# Stoney's formula when the plate normal misses [001]

An equibiaxially stressed film on a (001) cubic plate bends it equally in all directions, and one modulus $B$ converts curvature into stress. This page examines one premise of that result: the plate normal lies exactly along the cube axis [001]. A tilt $\theta$ of the normal changes the curvature by a fraction of order $\theta^2$ and makes it depend on direction. The worked case is a titanium nitride film on a 3C silicon carbide plate, treated as a model with assumed elastic constants.

## Premises and conventions

- The plate is a free, homogeneous cubic crystal of thickness $h_s$. The coordinate $z$ runs along its normal $\mathbf n$ from $-h_s/2$ to $h_s/2$.
- The film, of thickness $h_f$, sits on the face $z=h_s/2$. Its stress $\sigma$ is the stress in the bent state. It is uniform and equibiaxial in the film plane, and positive in tension.
- We work to leading order in $h_f/h_s$: the film force $\sigma h_f$ per unit width acts at the plate face, and the film's own bending moment is dropped.
- Elasticity is linear, slopes are small, and we look away from the edges.
- Curvature $\kappa=1/R$ is positive when the film side is concave.
- The compliances $s_{11}, s_{12}, s_{44}$ refer to the cube axes and to engineering shear strain, so a tensor shear strain is $\varepsilon_{ij}=\tfrac12 s_{44}\sigma_{ij}$ for $i\neq j$.

## Step 1: the stress in the plate

Force and moment balance come first, because they do not involve the crystal orientation. Let $\mathsf P=\mathsf I-\mathbf n\mathbf n^{\mathsf T}$ be the projector onto the plate plane. The plate stress is $p(z)\,\mathsf P$ with

$$p(z)=-\frac{\sigma h_f}{h_s}\left(1+\frac{6z}{h_s}\right).$$

Its integral over the thickness is $-\sigma h_f$, which balances the film force. Its first moment is $-\sigma h_f h_s/2$, which balances the film force acting at the lever arm $h_s/2$. The stress has no component on the free faces.

The strain follows from Hooke's law and is also linear in $z$. Write its in-plane part as $\varepsilon_{\alpha\beta}=\varepsilon^0_{\alpha\beta}-\kappa_{\alpha\beta}z$. The displacements

$$u_\alpha=\varepsilon^0_{\alpha\beta}x_\beta-\kappa_{\alpha\beta}x_\beta z+2\int_0^z\varepsilon_{\alpha z}\,dz',\qquad
u_z=\tfrac12\kappa_{\alpha\beta}x_\alpha x_\beta+\int_0^z\varepsilon_{zz}\,dz'$$

reproduce all the strain components, with repeated in-plane indices summed. So $\kappa_{\alpha\beta}$ is the curvature of the plate, even if a tilted crystal develops a transverse shear strain $\varepsilon_{\alpha z}$.

What remains is to find the in-plane strain caused by a unit stress $\mathsf P$. The curvature is that strain multiplied by $-dp/dz=6\sigma h_f/h_s^2$.

## Step 2: where the orientation enters

Take $\mathbf n=[001]$. The unit stress then has the components $\sigma_{xx}=\sigma_{yy}=1$ along the cube axes and no others. Hooke's law gives

$$\varepsilon_{xx}=\varepsilon_{yy}=s_{11}+s_{12},\qquad \varepsilon_{xy}=0.$$

The in-plane strain is a multiple of the two-dimensional identity, so rotating the in-plane axes leaves it unchanged. This is the invariance behind the usual formula:

$$\kappa_0=\frac{6\sigma h_f}{B h_s^2},\qquad
B=\frac{1}{s_{11}+s_{12}}=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}}.$$

The stiffness form follows from $s_{11}+s_{12}=c_{11}/[(c_{11}-c_{12})(c_{11}+2c_{12})]$.

The orientation premise was used when the stress was written in cube axes. With a tilted normal, the same equibiaxial stress has a component along [001] and shear components in the cube frame. The compliance $s_{44}$, absent from $\kappa_0$, then enters.

## Step 3: drop the premise

For a general stress, cubic Hooke's law can be written in the cube frame as

$$\boldsymbol\varepsilon=s_{12}\,\mathrm{tr}(\boldsymbol\sigma)\,\mathsf I+\tfrac12 s_{44}\,\boldsymbol\sigma+A\,\mathrm{diag}(\boldsymbol\sigma),\qquad A=s_{11}-s_{12}-\tfrac12 s_{44},$$

where $\mathrm{diag}(\boldsymbol\sigma)$ keeps the diagonal entries and sets the others to zero. The diagonal strains carry the factor $s_{11}-s_{12}$ and the shear strains carry $s_{44}/2$, as they should.

Insert $\boldsymbol\sigma=\mathsf P$. Its trace is 2, and its diagonal part is $\mathsf I-\mathsf D$ with $\mathsf D=\mathrm{diag}(n_x^2,n_y^2,n_z^2)$. For two orthonormal vectors $\mathbf t_\alpha$ in the plate plane, the terms containing $\mathbf n\mathbf n^{\mathsf T}$ drop out, leaving

$$\mathbf t_\alpha^{\mathsf T}\boldsymbol\varepsilon\,\mathbf t_\beta=(s_{11}+s_{12})\,\delta_{\alpha\beta}-A\,M_{\alpha\beta},\qquad M_{\alpha\beta}=\mathbf t_\alpha^{\mathsf T}\mathsf D\,\mathbf t_\beta .$$

Multiplication by $6\sigma h_f/h_s^2$ gives the curvature for any plate orientation:

$$\boxed{\;\kappa_{\alpha\beta}=\kappa_0\left(\delta_{\alpha\beta}-\frac q2 M_{\alpha\beta}\right),\qquad
q=2AB=\frac{(2c_{44}-c_{11}+c_{12})(c_{11}+2c_{12})}{c_{11}c_{44}}\;}$$

The number $q$ measures the elastic anisotropy. It vanishes for an isotropic plate, where $2c_{44}=c_{11}-c_{12}$, and then the tilt has no effect.

### The tilt matrix

Tilt the normal by $\theta$ away from [001], toward an azimuth $\varphi$ measured from [100]:

$$\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

Let $\mathbf t_1=(\cos\theta\cos\varphi,\cos\theta\sin\varphi,-\sin\theta)$ lie along the tilt and $\mathbf t_2=(-\sin\varphi,\cos\varphi,0)$ across it. Direct multiplication gives

$$\begin{aligned}
M_{11}&=\sin^2\theta\cos^2\theta\left(2-\tfrac12\sin^2 2\varphi\right),\\
M_{22}&=\tfrac12\sin^2\theta\,\sin^2 2\varphi,\\
M_{12}&=-\tfrac14\sin^2\theta\cos\theta\,\sin4\varphi .
\end{aligned}$$

Every entry starts at order $\theta^2$. There is no linear term, so the (001) formula is stationary with respect to a small tilt.

**A check far from [001].** Put the normal along [111], so that $\sin^2\theta=2/3$ and $\varphi=\pi/4$. Then $M_{11}=M_{22}=1/3$ and $M_{12}=0$. The curvature is again independent of direction, but with a different modulus:

$$B_{111}=\frac{6}{4s_{11}+8s_{12}+s_{44}}.$$

## Step 4: the first correction

**Tilt toward [100].** With $\varphi=0$, the curvatures along and across the tilt are

$$\kappa_{11}=\kappa_0\left(1-q\sin^2\theta\cos^2\theta\right)=\kappa_0\left(1-q\theta^2+\tfrac43 q\theta^4-\dots\right),\qquad \kappa_{22}=\kappa_0 .$$

The whole correction appears along the tilt. Across it, the (001) formula survives unchanged.

**Tilt toward [110].** With $\varphi=\pi/4$, the leading relative corrections are $-\tfrac34 q\theta^2$ along the tilt and $-\tfrac14 q\theta^2$ across it.

**Worst case.** To order $\theta^2$, the matrix $\mathsf M$ has trace $2\theta^2$ and determinant $\tfrac34\theta^4\sin^2 2\varphi$. Its eigenvalues are therefore

$$\theta^2\left(1\pm\sqrt{1-\tfrac34\sin^2 2\varphi}\right).$$

The larger one is at most $2\theta^2$, reached at $\varphi=0$ and at the equivalent azimuths. At this order, no tilt azimuth and no scan direction gives a relative correction larger in magnitude than $|q|\theta^2$.

**Mean of two perpendicular scans.** The trace of $\mathsf M$ does not depend on the choice of in-plane axes, and its leading term does not depend on $\varphi$. For any two perpendicular scan directions,

$$\bar\kappa=\kappa_0\left(1-\tfrac12 q\theta^2\right)+O(\theta^4).$$

You need the size of the tilt to correct this mean, but not its azimuth.

## Size for titanium nitride on silicon carbide

The model plate has the assumed stiffnesses $c_{11}=$ 390 GPa, $c_{12}=$ 140 GPa and $c_{44}=$ 250 GPa. The numbers below belong to this model. They give

- $B=$ 429 GPa,
- $q=$ 1.72.

Since $q$ is positive, the tilt lowers the curvature.

The film is 200 nm thick with a tensile stress of 1 GPa, and the plate is 0.3 mm thick. Without tilt, the curvature is 0.0310 m⁻¹, a radius of 32.2 m. Over a scan of length $L=$ 10 mm, the bow $\kappa_0L^2/8$ is 388 nm, less than a hundredth of the plate thickness.

Now tilt the normal toward [100] and scan along the tilt, the worst case found above. The curvature falls by:

| Tilt (degrees) | Leading term $q\theta^2$ (%) | Closed form $q\sin^2\theta\cos^2\theta$ (%) |
|---|---|---|
| 2 | 0.209 | 0.209 |
| 4 | 0.837 | 0.832 |
| 8 | 3.35 | 3.26 |

At a tilt of 4° the correction is below one percent. The bow along the tilt is smaller by 3.23 nm. If you insert this curvature into the (001) formula, the inferred film stress is too low by 8.32 MPa.

The leading term reaches one percent at

$$\theta=\sqrt{\frac{1}{100\,q}},$$

which is 4.37° for the model plate. The relative correction contains neither thickness nor the film stress, so changing the film leaves this angle unchanged within the premises above.

Scans along and across the tilt are compared here with their mean as the azimuth $\varphi$ varies, for the model plate at a fixed tilt of 4°. Between [100] and [110], the reduction of the curvature along the tilt falls from 0.832% to 0.624%, while the reduction across it rises from zero to 0.209%. The mean stays almost level, so it can be corrected without knowing the azimuth.

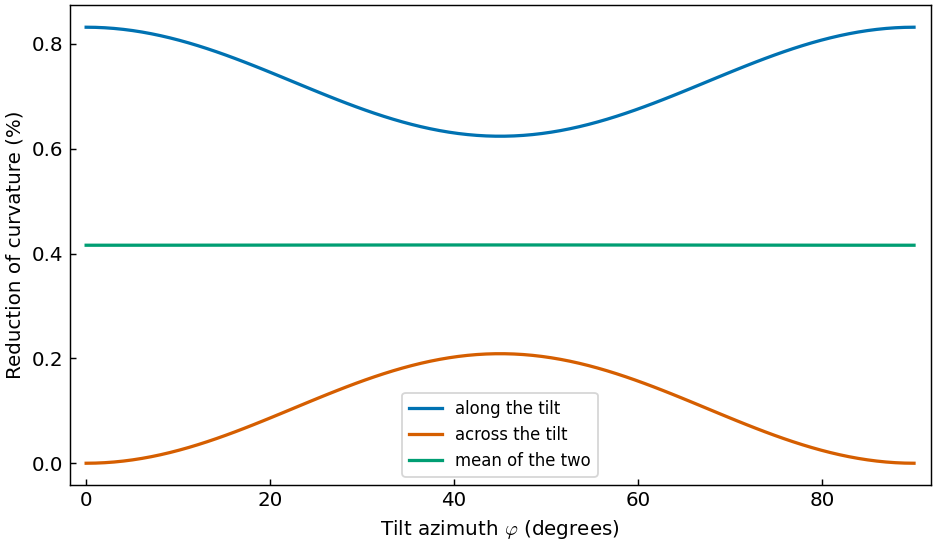

## Using the correction

1. Compute $B$ and $q$ from the three stiffnesses of the plate.
2. Measure the curvature along two perpendicular directions and take the mean $\bar\kappa$.
3. With the tilt $\theta$ in radians, obtain the stress from

$$\sigma=\frac{B h_s^2\,\bar\kappa}{6h_f\left(1-\tfrac12 q\theta^2\right)},$$

which includes the tilt correction through order $\theta^2$. For the model plate at 4°, the denominator factor $1-\tfrac12q\theta^2$ is 0.9958.